**Coulomb-blockade peak of an island with a continuous spectrum**

A large island is joined to a left (L) and a right (R) lead by tunnel junctions and to a gate by a capacitor. We derive its linear conductance near a charge degeneracy.

**Premises and conventions**

The elementary charge is e > 0, k is Boltzmann's constant and T is the common temperature of leads and island.

1. The level spacing Δ of the island satisfies Δ ≪ kT. Its levels are treated as a continuum, filled according to the Fermi function f(ε) = 1/(exp(ε/kT) + 1) about a Fermi level that is the same for every electron number n.
2. Tunnelling is weak, G_L, G_R ≪ e²/h, and is kept to lowest order: electrons pass one at a time, with golden-rule rates. Here G_j is the conductance that junction j would have without charging effects.
3. Tunnel matrix elements and densities of states are constant over the energies involved, so G_L and G_R do not depend on T.
4. The island has total capacitance C, and kT ≪ e²/C. The name "charging energy" here means e²/C, the spacing between successive addition energies.

**Electrostatic energy**

With gate capacitance C_g, gate voltage V_g and a constant offset charge q₀, which also absorbs differences in work function, the energy at zero bias is

U(n) = (ne − C_g V_g − q₀)²/(2C),

up to a term independent of n. The cost of adding one electron is

E_n = U(n+1) − U(n) = (e²/C)(n + 1/2) − e(C_g V_g + q₀)/C.

Hence E_{n+1} − E_n = e²/C. Choose a number N, and let V_N be the gate voltage at which its addition energy E ≡ E_N vanishes. Then

E = −eα(V_g − V_N), with α = C_g/C.

**Rate through one junction**

Let an electron enter the island from lead j at an energy cost y, measured between the two Fermi levels. If its energy in the lead is ε above the lead's Fermi level, energy conservation puts it at ε − y relative to the island's Fermi level. By premises 2 and 3 the rate is a constant A_j times

g(y) = ∫ f(ε)[1 − f(ε − y)] dε,

taken over all ε. Inserting the Fermi functions gives, for y ≠ 0, the identity

f(ε)[1 − f(ε − y)] = [f(ε − y) − f(ε)]/(exp(y/kT) − 1).

To integrate the difference, write it as the integral of −f′(ε − s) over s from 0 to y. For each s, the integral of −f′ over ε is 1, so the difference integrates to y. Therefore

g(y) = y/(exp(y/kT) − 1), with g(0) = kT by continuity.

The reverse process costs −y and has rate A_j g(−y). Two relations follow directly:

g(−y) = exp(y/kT) g(y),
g(−y) − g(y) = y.

The second fixes A_j. Without charging, a voltage V across the junction gives forward cost −eV and backward cost eV, so the current is eA_j[g(−eV) − g(eV)] = e²A_j V. This must equal G_j V, hence A_j = G_j/e².

**Stationary state under a small bias**

Let the leads' electrochemical potentials obey μ_L − μ_R = eV, and let I be e times the electron flow from left to right. The bias may also shift the island's potential through the capacitances. With a constant a that describes this division, the costs of entering are

E_{n,L} = E_n − aeV,
E_{n,R} = E_n + (1 − a)eV.

The rates for n → n+1 and back through junction j are

Γ_j⁺ = (G_j/e²) g(E_{n,j}),
Γ_j⁻ = (G_j/e²) g(−E_{n,j}).

Let P_n be the probability of n electrons. The master equation is solved by requiring zero net probability flow between each pair of neighbouring charge states:

P_n(Γ_L⁺ + Γ_R⁺) = P_{n+1}(Γ_L⁻ + Γ_R⁻).

This recursion gives a normalisable distribution, because P_{n+1}/P_n → 0 for n → ∞ and P_n/P_{n+1} → 0 for n → −∞. It is the stationary distribution, since all neighbouring states are connected by nonzero rates in both directions.

Write S_n = P_n + P_{n+1} and D = Γ_L⁺ + Γ_R⁺ + Γ_L⁻ + Γ_R⁻. The balance condition gives

P_n = S_n(Γ_L⁻ + Γ_R⁻)/D,
P_{n+1} = S_n(Γ_L⁺ + Γ_R⁺)/D.

The contribution of this pair to the current through the left junction is then

I_n = e(P_n Γ_L⁺ − P_{n+1} Γ_L⁻) = eS_n(Γ_L⁺Γ_R⁻ − Γ_L⁻Γ_R⁺)/D.

**Linear response**

Using g(−y) = exp(y/kT) g(y), the bracket becomes

(G_L G_R/e⁴) g(E_{n,L}) g(E_{n,R}) [exp(E_{n,R}/kT) − exp(E_{n,L}/kT)].

The difference of exponentials vanishes at V = 0. Since E_{n,R} − E_{n,L} = eV, its first-order value is exp(x_n) eV/kT, where x_n = E_n/kT. The constant a has dropped out. All other factors may be taken at V = 0, where

D = [(G_L + G_R)/e²] g(E_n)[1 + exp(x_n)].

Division gives

I_n/V = S_n [G_L G_R/(G_L + G_R)] · g(E_n) exp(x_n)/{kT[1 + exp(x_n)]}.

With g(E_n)/kT = x_n/(exp(x_n) − 1), the last factor is

x_n exp(x_n)/(exp(2x_n) − 1) = x_n/(2 sinh x_n).

Summing over all pairs,

G = [G_L G_R/(G_L + G_R)] Σ_n (P_n + P_{n+1}) x_n/(2 sinh x_n).

At V = 0 the balance condition reduces to P_{n+1}/P_n = exp(−x_n).

**Reduction to two charge states**

Set n = N + m, x = E/kT and u = e²/(CkT). Then x_n = x + mu, and repeated use of the probability ratio gives

P_{N+m}/P_N = exp[−mx − m(m − 1)u/2].

Premise 4 means u ≫ 1. Take u → ∞ at fixed x, that is, with the detuning a fixed multiple of kT. The quadratic term vanishes for m = 0 and m = 1 and suppresses every other state, so P_N + P_{N+1} → 1. For m ≠ 0, x_n/(2 sinh x_n) → 0. One term of the sum survives:

**G(E) = (1/2) [G_L G_R/(G_L + G_R)] x/sinh x, x = E/kT.**

**Height and width**

The function x/sinh x is even and tends to 1 at x = 0. For x > 0 its derivative has the sign of sinh x − x cosh x = cosh x (tanh x − x), which is negative. The peak is therefore at E = 0, with height

G_max = (1/2) G_L G_R/(G_L + G_R).

This is half the series conductance of the two junctions and is independent of T under premise 3. Half height is reached at x = ±x_h, where x_h/sinh x_h = 1/2, so x_h = 2.177. The full width at half maximum is

δE = 2x_h kT = 4.355 kT,

or δV_g = 2x_h kT/(eα) on the gate axis. Cooling within the premises narrows the peak in proportion to T and leaves its height unchanged.

**Numerical illustration: a large phosphorus island**

Consider a model of a large STM-patterned phosphorus island in silicon at 4 K. The assumed parameters are Δ = 0.03 meV, e²/C = 5 meV, α = 0.1, G_L = 500 nS and G_R = 1000 nS. The results belong to this model.

The thermal energy is kT = 0.345 meV. The small ratios required by the premises are

- Δ/kT = 0.0870;
- kT/(e²/C) = 0.0689;
- G_R h/e² = 0.0258, the larger of the two junction values.

Each is below one tenth. The peak height is

G_max = (1/2) G_L G_R/(G_L + G_R) = 167 nS.

The full width is δE = 1.50 meV, which corresponds to δV_g = 15.0 mV.

The conductance G = G_max x/sinh x is plotted against the gate voltage measured from the peak, V_g − V_N, at 4 K and 5.5 K, with G_L = 500 nS, G_R = 1000 nS and α = 0.1 held fixed. Both peaks reach the same height, but the warmer one is wider, as its crossings with the half-height line show.

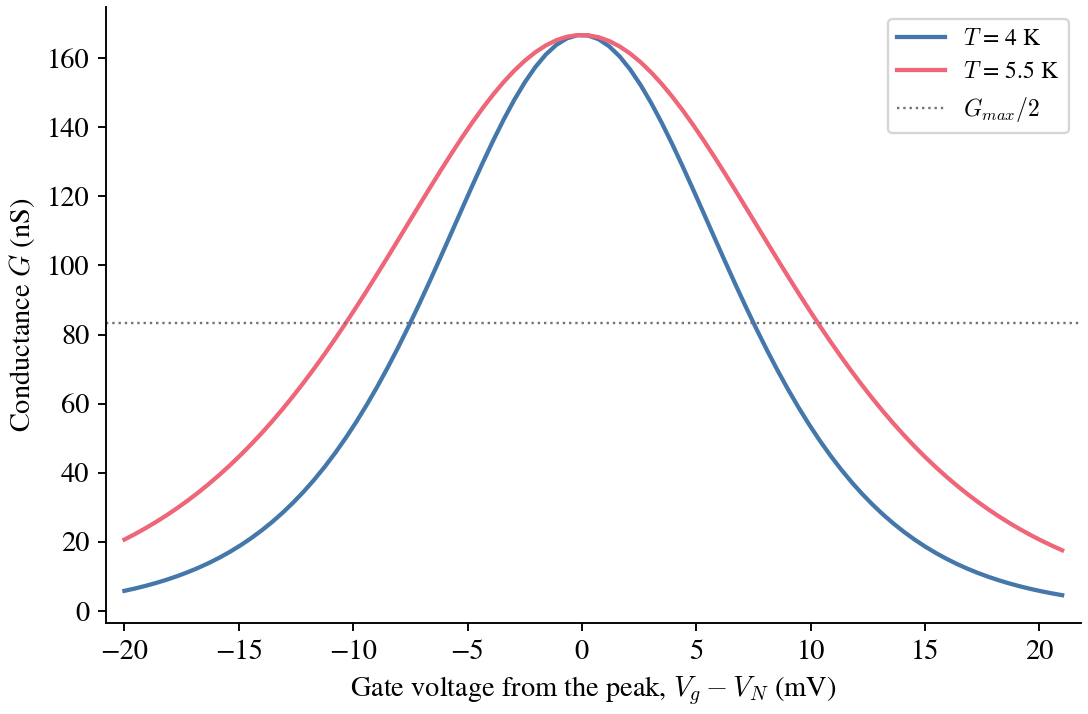

Now set the gate 5 mV above the peak. Then E = −eα(V_g − V_N) = −0.500 meV and x = −1.45, so

G = G_max x/sinh x = 120 nS.

Evaluating the sum over charge states from m = −3 to m = 3 at the same gate voltage changes this conductance by a relative amount of 6.2 × 10⁻⁵.